\section*{How long at 200\,$^\circ$C replaces ten years at 125\,$^\circ$C in a SiC MOSFET bias-temperature test?}

I want to replace 87600 hours (ten years without leap days) of constant gate bias at 125\,$^\circ$C by a short stress at 200\,$^\circ$C and the same bias. My model SiC MOSFET has independent, irreversible, first-order trapping events with rate $\nu e^{-E/k_BT}$. I assume $\nu=10\ \mathrm{ps^{-1}}$ and a uniform barrier density $g_0=0.1$ V/eV for all $E>0$, counted as magnitude of threshold shift per unit barrier energy. Neither $\nu$ nor the density depends on temperature.

\begin{enumerate}
\item How long must the stress at 200\,$^\circ$C last, and what shift does it produce?
\item A colleague defines lifetime by a shift of 0.12 V. What are the lifetimes at 25 and 200\,$^\circ$C, and what is their activation energy? May I use that energy for the conversion in part 1?
\item What time dependence results if the density instead rises as $e^{E/E_0}$, with an assumed $E_0=0.2$ eV?
\end{enumerate}

\subsection*{Answer}

\textbf{The moving front.} After time $t$ at temperature $T$, the reacted fraction of events with barrier $E$ is
\begin{equation}
p(E,t)=1-\exp\left(-\nu t\,e^{-E/k_BT}\right)
=1-\exp\left(-e^{-(E-E^*)/k_BT}\right),
\end{equation}
where
\begin{equation}
E^*=k_BT\ln(\nu t).
\end{equation}
At $2k_BT$ below $E^*$ the fraction is 99.9\,\%; at $2k_BT$ above, it is 12.7\,\%. If the density $g(E)$ changes little over a few $k_BT$, replace this edge by a step:
\begin{equation}
\Delta V(t,T)\approx\int_0^{E^*}g(E)\,dE .
\end{equation}
For $g>0$ this integral increases with $E^*$, so equal shifts require equal front energies, $T_1\ln(\nu t_1)=T_2\ln(\nu t_2)$. Hence
\begin{equation}
t_2=\frac{(\nu t_1)^{T_1/T_2}}{\nu}.
\end{equation}

\textbf{Part 1.} The temperatures are $T_1=398.15$ K and $T_2=473.15$ K. With $\ln(\nu t_1)=49.50$ and $k_BT_1=34.3$ meV, the front stands at
\begin{equation}
E^*=1.70\ \mathrm{eV}.
\end{equation}
The conversion gives
\begin{equation}
t_2=34.3\ \mathrm{h},\qquad \Delta V=g_0E^*=0.170\ \mathrm{V}.
\end{equation}

For a uniform density the step can be checked. Substituting $u=\nu t\,e^{-E/k_BT}$ gives
\begin{equation}
\int_0^\infty p\,dE=k_BT\int_0^{\nu t}\frac{1-e^{-u}}{u}\,du
\simeq k_BT\left[\ln(\nu t)+\gamma\right],\qquad \nu t\gg1,
\end{equation}
where $\gamma$ is Euler's constant. The smooth edge therefore replaces $\nu$ by $\nu e^\gamma$ in the conversion. This multiplies $t_2$ by $e^{-\gamma(1-T_1/T_2)}=0.913$. The refined answer for your uniform model is \textbf{31.3 h}, with a shift of 0.172 V.

The plot below shows the shift with the smooth edge included against stress time at the two temperatures, for $g_0=0.1$ V/eV and $\nu=10\ \mathrm{ps^{-1}}$. The line for 200\,$^\circ$C reaches the ten-year shift after 31.3 h, the line for 125\,$^\circ$C only after 87600 h.

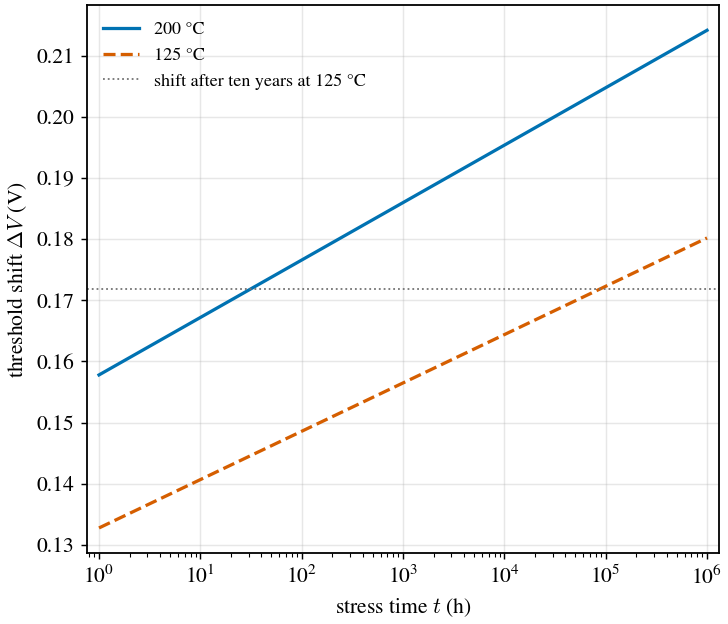

\textbf{Part 2.} In the step approximation, the criterion $V_f=0.12$ V fixes the front energy at failure:
\begin{equation}
E_f=\frac{V_f}{g_0}=1.20\ \mathrm{eV},\qquad
t_f=\frac{1}{\nu}\,e^{E_f/k_BT}.
\end{equation}
The lifetimes are 223 days at 25\,$^\circ$C and 0.605 s at 200\,$^\circ$C. Their activation energy is
\begin{equation}
E_a=\frac{d\ln t_f}{d(1/k_BT)}=E_f=k_BT\ln(\nu t_f).
\end{equation}
The smooth edge divides both lifetimes by $e^\gamma=1.78$. Their ratio and the activation energy $V_f/g_0$ stay the same.

This energy belongs to the 0.12 V criterion. Your ten-year stress moves the front further, to 1.70 eV, so its conversion needs that larger energy. Using $E_f$ instead would give
\begin{equation}
t_1\exp\left[-\frac{E_f}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right]
=343\ \mathrm{h},
\end{equation}
which is 10.0 times the front result. The test would then overstress the device: the step formula gives a shift of 0.179 V instead of 0.170 V. So no, do not carry the colleague's activation energy over to part 1.

\textbf{Part 3.} For $g=Ae^{E/E_0}$ at $E>0$, the step formula gives
\begin{equation}
\Delta V\approx AE_0\left[(\nu t)^{k_BT/E_0}-1\right].
\end{equation}
When $(\nu t)^{k_BT/E_0}\gg1$, this becomes $\Delta V\propto t^{\,k_BT/E_0}$. The exponent is 0.128 at 25\,$^\circ$C and 0.204 at 200\,$^\circ$C. The uniform density gives a shift linear in $\ln t$ instead.

The smooth edge can be included here too. The same substitution, followed by integration by parts, gives for $k_BT<E_0$ and $\nu t\gg1$
\begin{equation}
\Delta V\simeq AE_0\left[\Gamma\left(1-\frac{k_BT}{E_0}\right)(\nu t)^{k_BT/E_0}-1\right].
\end{equation}
The edge changes the prefactor of the power law and leaves its time exponent unchanged. At 200\,$^\circ$C the factor $\Gamma$ is 1.17.